\section*{Bond resistance of misaligned round pads}

\subsection*{A wrong attempt}

\textbf{Lecturer.} Your attempt is wrong: it takes the interface resistance of a hybrid bond for the total resistance. State the model first, then the steps.

\textbf{Student.} Two metal cylinders of radius $a$, height $h$ and uniform resistivity $\rho$ meet face to face, their axes offset by $s$, with $0\le s<2a$. The current $I$ is steady and Ohm's law holds locally. The side walls are insulating, and so is each bond face outside the overlap, where it touches dielectric. The two far faces are equipotentials with a voltage $V$ between them, and $R=V/I$. Across the overlap the potential drops by $\rho_c j$, where $j$ is the local normal current density and $\rho_c$ is a uniform specific contact resistance.

The pads have $a=0.5\,\mu\mathrm{m}$ and $s=0.2\,\mu\mathrm{m}$. I represent the copper by a model metal with assumed values $\rho=0.02\,\Omega\,\mu\mathrm{m}$, $h=0.5\,\mu\mathrm{m}$ and $\rho_c=0.01\,\Omega\,\mu\mathrm{m}^2$, so all resistances below are the model's.

The overlap is a lens made of two circular segments, each cut off by a chord at distance $s/2$ from its centre:
\begin{equation}
A=4\int_{s/2}^{a}\sqrt{a^2-x^2}\,dx
=2a^2\arccos\frac{s}{2a}-\frac{s}{2}\sqrt{4a^2-s^2}.
\label{eq:area}
\end{equation}
This gives $A=0.587\,\mu\mathrm{m}^2$, against a full face $S=\pi a^2=0.785\,\mu\mathrm{m}^2$. I take the current uniform over the lens and write
\begin{equation}
V=\rho_c j=\frac{\rho_c I}{A}\qquad\text{(wrong)},
\label{eq:fault}
\end{equation}
so that
\begin{equation}
R_{\mathrm{wrong}}=\frac{\rho_c}{A}=17.0\,\mathrm{m}\Omega\qquad\text{(wrong as the total)}.
\label{eq:wrong}
\end{equation}

\subsection*{The symptom}

\textbf{Lecturer.} Your answer contains neither $\rho$ nor $h$. As $\rho_c\to0$, it lets current cross two resistive cylinders with no voltage. Now set $s=0$. A uniform axial current then meets every boundary condition, and the resistances add in series:
\begin{equation}
R_0=\frac{\rho_c+2\rho h}{S}=38.2\,\mathrm{m}\Omega.
\label{eq:aligned}
\end{equation}
Your misaligned pair comes out less resistive than the aligned pair, although it has lost contact area.

\subsection*{The faulty line}

\textbf{Student.} But the area is right, and the drop $\rho_c j$ is the definition of $\rho_c$.

\textbf{Lecturer.} Both are right. The fault is the first equality in Eq.~\eqref{eq:fault}. The product $\rho_c j$ is the jump across the interface, whereas $V$ also includes the drops inside both pads.

\textbf{Student.} Then I add $2\rho h/S$ for the two cylinders, and I am done.

\textbf{Lecturer.} That term describes current spread over the whole cross-section. For $s>0$ the current has to crowd into the lens, and this dissipates additional power.

\subsection*{The mended derivation}

\textbf{Lecturer.} We find $R$ from the total dissipation $I^2R$. Put $f=j/I$ on the lens and $f=0$ on the rest of each bond face, so that $\int f\,dA=1$. The interface contributes
\begin{equation}
\rho_c\int f^2\,dA=\frac{\rho_c}{A}+\rho_c\int_{\mathrm{lens}}\Bigl(f-\frac1A\Bigr)^2dA.
\label{eq:interface}
\end{equation}
Thus $\rho_c/A$ is the interface part for uniform current.

In each pad let $z$ be the distance from the bond face. Let $\psi_n$, $n\ge1$, be the real, orthonormal, nonconstant eigenfunctions of the disc, with $-\nabla^2\psi_n=k_n^2\psi_n$ and zero normal derivative at the rim. They have zero mean, and $f=1/S+\sum_n c_n\psi_n$ with $c_n=\int f\psi_n\,dA$. In the pad that receives the current, the potential relative to the far face is
\begin{equation}
\phi=\rho I\Bigl(\frac{h-z}{S}+u\Bigr),\qquad
u=\sum_n c_n\psi_n\frac{\sinh k_n(h-z)}{k_n\cosh k_nh}.
\label{eq:potential}
\end{equation}
It satisfies Laplace's equation, sends no current through the wall, and gives $-\partial_z\phi/\rho=If$ at $z=0$. The pad dissipates $I\int f\phi\,dA$, evaluated at $z=0$, which equals $I^2\rho\,(h/S+D)$ with
\begin{equation}
D=\int|\nabla u|^2\,d^3r=\sum_n c_n^2\,\frac{\tanh k_nh}{k_n}.
\label{eq:D}
\end{equation}
In the other pad, marked by a tilde, the potential has the opposite sign and the dissipation has the same form. Adding the three contributions gives
\begin{equation}
R=\frac{\rho_c}{A}+\frac{2\rho h}{S}+R_{\mathrm{cr}},
\label{eq:total}
\end{equation}
where the crowding resistance is
\begin{equation}
R_{\mathrm{cr}}=\rho\,(D+\tilde D)+\rho_c\int_{\mathrm{lens}}\Bigl(f-\frac1A\Bigr)^2dA\ge0.
\label{eq:crowding}
\end{equation}
Since $A\le S$, an offset cannot bring $R$ below $R_0$.

\textbf{Student.} I assumed uniform current. Should $R_{\mathrm{cr}}$ not vanish then?

\textbf{Lecturer.} Uniform over the lens is not uniform over the face. For $f=1/A$ on the lens, Parseval's theorem gives $\sum_n c_n^2=1/A-1/S$ in each pad, which is positive for $s>0$.

Your assumption does supply an upper bound. By Thomson's principle, the actual flow dissipates least among all charge-conserving flows that carry $I$ between the far faces within the same insulating walls. Also, $\tanh(kh)/k$ decreases with $k$, and the smallest $k_n$ is $\xi/a$, where $\xi=1.841$ is the first positive zero of the derivative of the Bessel function $J_1$. Replacing every $k_n$ in Eq.~\eqref{eq:D} by this value yields
\begin{equation}
R_{\mathrm{cr}}\le R_+=\frac{2\rho a}{\xi}\tanh\Bigl(\frac{\xi h}{a}\Bigr)\Bigl(\frac1A-\frac1S\Bigr).
\label{eq:upper}
\end{equation}

\textbf{Student.} An upper bound does not show that crowding matters. The current could rearrange itself and avoid most of that cost.

\textbf{Lecturer.} It cannot be centred on both axes at once. In each pad let $X$ be the transverse coordinate measured from its own axis towards the other axis, and put $\langle X\rangle=\int fX\,dA$. Take the auxiliary function
\begin{equation}
w=X\,\frac{\sinh[2(h-z)/a]}{\sinh(2h/a)}.
\end{equation}
It vanishes on the far face, and the outward derivative of $u$ is $f-1/S$ on the bond face and zero on the wall. Green's identity and direct integration, with $\int X\,dA=0$ and $\int X^2dA=Sa^2/4$ over the disc, give
\begin{equation}
\int\nabla u\cdot\nabla w\,d^3r=\langle X\rangle,\qquad
\int|\nabla w|^2\,d^3r=\frac{Sa}{2}\coth\frac{2h}{a}.
\end{equation}
The Cauchy--Schwarz inequality therefore requires
\begin{equation}
D\ge\frac{2\langle X\rangle^2}{Sa}\tanh\frac{2h}{a}.
\end{equation}
At every point of the lens $X+\tilde X=s$. Hence $\langle X\rangle+\langle\tilde X\rangle=s$ and $\langle X\rangle^2+\langle\tilde X\rangle^2\ge s^2/2$, whatever $f$ is. Equation~\eqref{eq:crowding} then gives
\begin{equation}
R_{\mathrm{cr}}\ge R_-=\frac{\rho s^2}{\pi a^3}\tanh\frac{2h}{a}.
\label{eq:lower}
\end{equation}
Both bounds vanish at $s=0$, where Eq.~\eqref{eq:total} reduces to Eq.~\eqref{eq:aligned}.

The total resistance $R$ lies between the two upper curves, which show Eq.~\eqref{eq:total} against the offset $s$ with $R_-$ and $R_+$ in place of $R_{\mathrm{cr}}$, for $a=0.5\,\mu\mathrm{m}$, $h=0.5\,\mu\mathrm{m}$, $\rho=0.02\,\Omega\,\mu\mathrm{m}$ and $\rho_c=0.01\,\Omega\,\mu\mathrm{m}^2$. Both start at $R_0=38.2\,\mathrm{m}\Omega$ and rise with the offset. Your $\rho_c/A$ starts lower by the cylinder term $2\rho h/S$, and crowding widens the gap as $s$ grows.

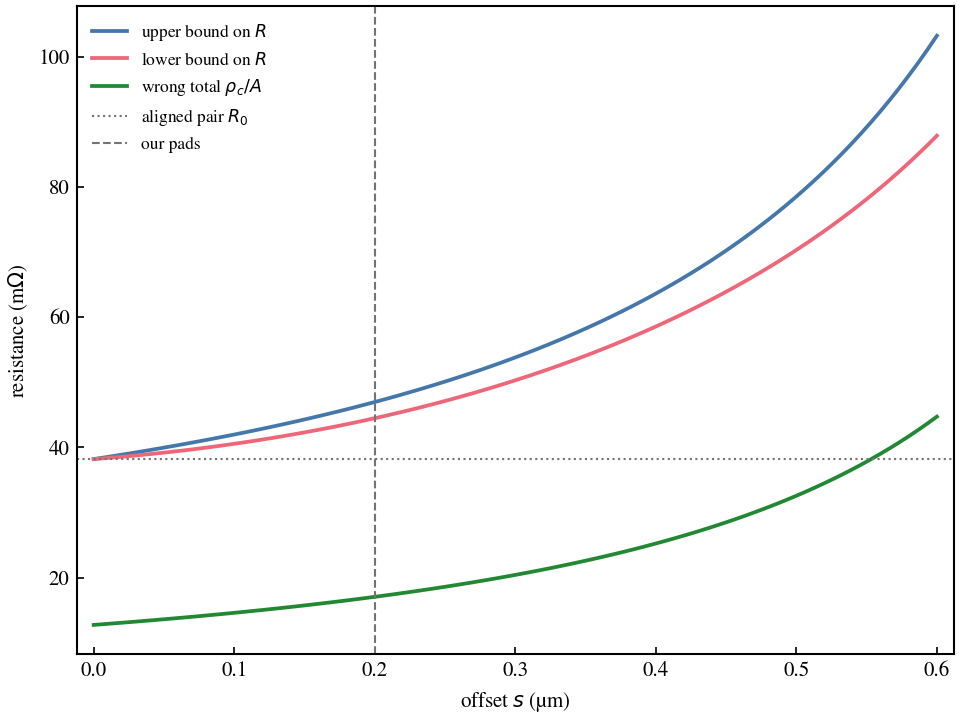

\subsection*{The size of the error}

\textbf{Student.} For our pads, the cylinders add $2\rho h/S=25.5\,\mathrm{m}\Omega$ to my $17.0\,\mathrm{m}\Omega$, and crowding adds between $1.96$ and $4.45\,\mathrm{m}\Omega$. To three figures,
\begin{equation}
44.5\,\mathrm{m}\Omega\le R\le 47.0\,\mathrm{m}\Omega.
\end{equation}

\textbf{Lecturer.} So the total is between $2.61$ and $2.76$ times your answer. Equation~\eqref{eq:wrong} falls short of it by $62$ to $64$ percent.

\textbf{Student.} Most of the missing resistance is the cylinder term, which does not depend on $s$. Surely my formula still gives the increase caused by the offset?

\textbf{Lecturer.} The cylinder term cancels in $R-R_0$, but crowding remains:
\begin{equation}
R-R_0=\rho_c\Bigl(\frac1A-\frac1S\Bigr)+R_{\mathrm{cr}}.
\end{equation}
You would predict an increase of $4.31\,\mathrm{m}\Omega$. The model's increase lies between $6.27$ and $8.76\,\mathrm{m}\Omega$, so you would miss $31$ to $51$ percent of it.

\textbf{Student.} When may I use $\rho_c/A$ for the total, then?

\textbf{Lecturer.} The omitted terms sum to at most $2\rho h/S+R_+$, which is independent of $\rho_c$. They are therefore at most a tenth of $\rho_c/A$ if
\begin{equation}
\rho_c\ge10\,A\Bigl(\frac{2\rho h}{S}+R_+\Bigr).
\end{equation}
For these pads the threshold is $0.176\,\Omega\,\mu\mathrm{m}^2$, which is $18$ times the value we assumed.